# The Hobbs–Wesson limit: how much emission a floating wall can pass to the plasma

**Model and conventions.** A plane, steady, collisionless sheath lies between a plasma and a floating wall. The potential $\phi$ is zero at the sheath edge and $\phi_w<0$ at the wall. $T_e$ is in energy units, $e>0$, and

$$\chi=-\frac{e\phi}{T_e},\qquad w=-\frac{e\phi_w}{T_e},\qquad \mu=\frac mM,\qquad \xi=\frac{x}{\lambda_D},\qquad \lambda_D^2=\frac{\varepsilon_0T_e}{n_0e^2}.$$

Here $m$ and $M$ are the electron and ion masses, $n_0$ is the ion density at the edge, and $x$ increases towards the wall.

- Ions are cold, singly charged, and enter with kinetic energy $\epsilon T_e$.
- Plasma (primary) electrons are Maxwellian with a Boltzmann density. The tail lost to the wall is not removed from this density.
- Emitted electrons leave the wall at rest and do not come back from the plasma.
- The yield $\gamma$ is the emitted flux divided by the primary electron flux reaching the wall. Ions cause no emission.

## Problem 1: Densities

*Let emitted electrons make up a fraction $\beta$ of the electrons at the edge. Find all densities for a monotonic potential.*

**Solution.** Energy conservation gives an ion speed proportional to $\sqrt{1+\chi/\epsilon}$ and an emitted-electron speed proportional to $\sqrt{w-\chi}$. Each flux is constant, so density varies as the inverse of speed. With neutrality at $\chi=0$,

$$\frac{n_i}{n_0}=\left(1+\frac{\chi}{\epsilon}\right)^{-1/2},\qquad \frac{n_p}{n_0}=(1-\beta)e^{-\chi},\qquad \frac{n_s}{n_0}=\beta\left(1-\frac{\chi}{w}\right)^{-1/2},$$

where $p$ marks primary and $s$ emitted electrons.

## Problem 2: Field at the wall

*Integrate Poisson's equation once and state the condition for zero wall field.*

**Solution.** Poisson's equation reads $\chi''=(n_i-n_p-n_s)/n_0$, with primes for $d/d\xi$. Multiply by $\chi'$ and integrate from the edge, where $\chi=\chi'=0$:

$$\tfrac12\chi'^2=2\epsilon\left[\sqrt{1+\tfrac{\chi}{\epsilon}}-1\right]-(1-\beta)\left(1-e^{-\chi}\right)-2\beta w\left[1-\sqrt{1-\tfrac{\chi}{w}}\right].$$

At the wall, $\chi=w$, the right-hand side becomes

$$S=2\epsilon\left[\sqrt{1+\tfrac{w}{\epsilon}}-1\right]-(1-\beta)\left(1-e^{-w}\right)-2\beta w .$$

Zero wall field means $S=0$. A monotonic sheath needs $S\ge0$, because $S$ is half of a square.

## Problem 3: Ion entry energy

*Find the smallest $\epsilon$ that the sheath edge admits.*

**Solution.** For small $\chi$ the first integral becomes $\chi'^2\approx K\chi^2$, with

$$K=1-\beta-\frac{1}{2\epsilon}-\frac{\beta}{2w}.$$

A real field requires $K\ge0$, which is the Bohm criterion with emission. We adopt the marginal case $K=0$. With $r=\beta/(1-\beta)$, so that $1-\beta=1/(1+r)$, it gives

$$\epsilon=\frac{1+r}{2-r/w},\qquad r<2w .$$

Without emission, $r=0$ and $\epsilon=\tfrac12$.

## Problem 4: Floating balance

*Use zero net current to find $r$ and $\gamma$.*

**Solution.** The one-sided Maxwellian flux of primaries at the wall is

$$\Gamma_p=(1-\beta)n_0e^{-w}\sqrt{\frac{T_e}{2\pi m}} .$$

The ion flux is $n_0\sqrt{2\epsilon T_e/M}$. Zero current requires it to equal $(1-\gamma)\Gamma_p$, hence

$$1-\gamma=\sqrt{4\pi\epsilon\mu}\;e^{w}(1+r).$$

The emitted flux $\gamma\Gamma_p$ also equals the edge density $\beta n_0$ times the edge speed $\sqrt{2wT_e/m}$. Dividing by $(1-\beta)n_0$ gives

$$r=\frac{\gamma\,e^{-w}}{2\sqrt{\pi w}} .$$

## Problem 5: The critical yield

*Find the yield and wall potential at zero wall field, to leading order in $\sqrt\mu$.*

**Solution.** By Problem 4, $1-\gamma$ is of order $\sqrt\mu$ at fixed $w$, so set $\gamma=1$ in $r$. Then $r$, $\beta$ and $\epsilon$ depend on $w$ alone, and $S(w)=0$ is one equation for one unknown. Its numerical root has

| Quantity | Value |
|---|---|
| $w_c$ | 1.03 |
| $\epsilon_c$ | 0.578 |
| $\beta_c$ | 0.0909 |

The flux balance then gives the Hobbs–Wesson limit:

> $\gamma_c\approx1-C\sqrt{m/M}$ with $C=$ 8.27, and $e\phi_w/T_e=$ −1.03.

To check the interior of the sheath, divide $0<\chi<w_c$ into twenty equal parts. The first integral is positive at all nineteen interior points, as a monotonic profile requires.

## Problem 6: Stronger emission

*What happens for $\gamma>\gamma_c$?*

**Solution.** If $\gamma\ge1$ and every emitted electron escapes, the net electron flux to the wall is zero or negative and cannot balance the ions. For $\gamma_c<\gamma<1$, we work again to leading order and define $a=(1-\gamma)/\sqrt\mu$. Problems 3 and 4 give

$$a^2=\frac{2\pi e^{2w}(1+r)^3}{1-r/(2w)},$$

$$\frac{d\ln a^2}{dw}=2-\frac{3r}{1+r}\left(1+\frac1{2w}\right)-\frac{r/(2w)}{1-r/(2w)}\left(1+\frac3{2w}\right).$$

For $w\ge1$ we have $r<1/9$, so the two subtracted terms are below $1/2$ and $5/34$. Thus $a$ increases with $w$ there. Since $w_c>1$, every $w>w_c$ belongs to a yield below $\gamma_c$. A larger yield therefore needs $w<w_c$.

The condition $r<2w$ restricts $w$ to values above 0.232. Divide the interval from there to $w_c$ into twenty equal parts: $S$ is negative at all nineteen interior points. On this numerical evidence no monotonic floating sheath exists above $\gamma_c$.

The plot below shows $S$ against $w$ to leading order, with $\gamma=1$ in $r$ and the marginal ion energy of Problem 3. The curve crosses zero at $w_c=$ 1.03: to the right the wall field is real, while to the left $S$ is negative and a monotonic sheath is excluded.

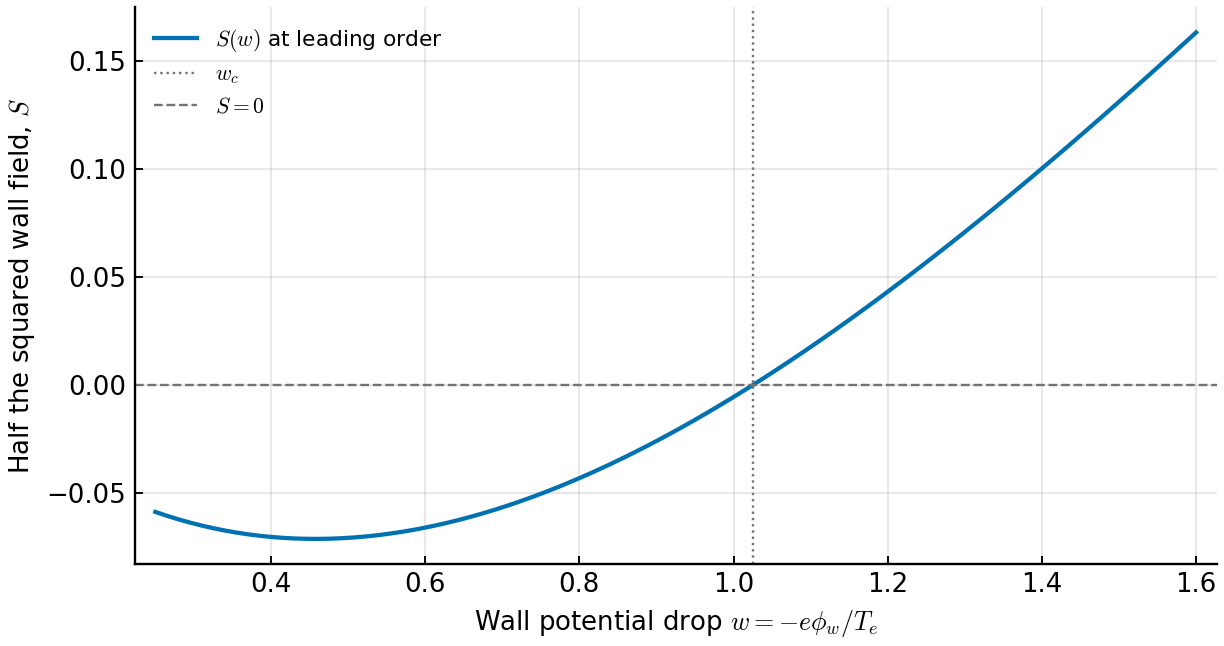

A steady state must then return some emitted electrons to the wall. This takes a potential minimum in front of the wall, a **virtual cathode**. To describe it, give the emitted electrons a Maxwellian temperature $T_s$, let $T_s\to0$ at the end, and let returned electrons be absorbed without further emission.

- Electrons that pass the minimum start there with vanishing speed in this limit.
- All primaries that pass the minimum reach the wall.
- The field at the minimum is zero.

The plasma side therefore obeys the equations of Problems 1–5, with the transmitted yield in place of $\gamma$ and the minimum in place of the wall. The critical solution satisfies them, so the transmitted yield is $\gamma_c$. A barrier of height $\Delta$ transmits a fraction $e^{-\Delta/T_s}$, hence

$$\Delta=T_s\ln\frac{\gamma}{\gamma_c}\;\to\;0,\qquad f_{\rm returned}=1-\frac{\gamma_c}{\gamma}.$$

The wall potential stays at its critical value.

## Problem 7: Boron nitride liner, xenon process gas

*A floating boron nitride liner faces a plasma of singly charged xenon ions with $M=$ 131.293 amu. Model its yield as $E/E_1$ for a primary of energy $E$, with an assumed $E_1=$ 40 eV. Find the critical yield, the electron temperature at which it is reached, and the state at $T_e=$ 25 eV.*

**Solution.** The leading-order formula gives $\gamma_c=$ 0.9831. To keep $\gamma$ in $r$, insert this value, solve $S=0$ for $w$, update $\gamma$ from the flux balance, and repeat. The result is $\gamma_c=$ 0.9832, with $w=$ 1.02 and $\epsilon=$ 0.578. These values are used below.

A retarded Maxwellian keeps its temperature. Weighted by flux, the primaries carry a mean energy $T_e$ in the normal motion and $T_e/2$ in each of the two tangential motions, so $\langle E\rangle=2T_e$ and

$$\gamma=\frac{2T_e}{E_1},\qquad T_{e,c}=\frac{\gamma_cE_1}{2}.$$

The critical temperature of this model liner is 19.7 eV. At that temperature:

| | Critical emission | No emission |
|---|---|---|
| Wall potential (V) | −20.0 | −104 |
| Ion impact energy (eV) | 31.4 | 114 |

The impact energy is $(\epsilon+w)T_e$. The last column uses $\epsilon=\tfrac12$ and $w=\tfrac12\ln[M/(2\pi m)]$, which follow from Problems 3 and 4 at $\gamma=0$. Emission thus lowers the ion energy at the liner at equal $T_e$.

At $T_e=$ 25 eV the model yield is 1.25, above the limit. A virtual cathode returns 21.3 % of the emitted electrons. In the cold-emission limit the wall sits at −25.5 V relative to the sheath edge, and the ions arrive with 39.9 eV.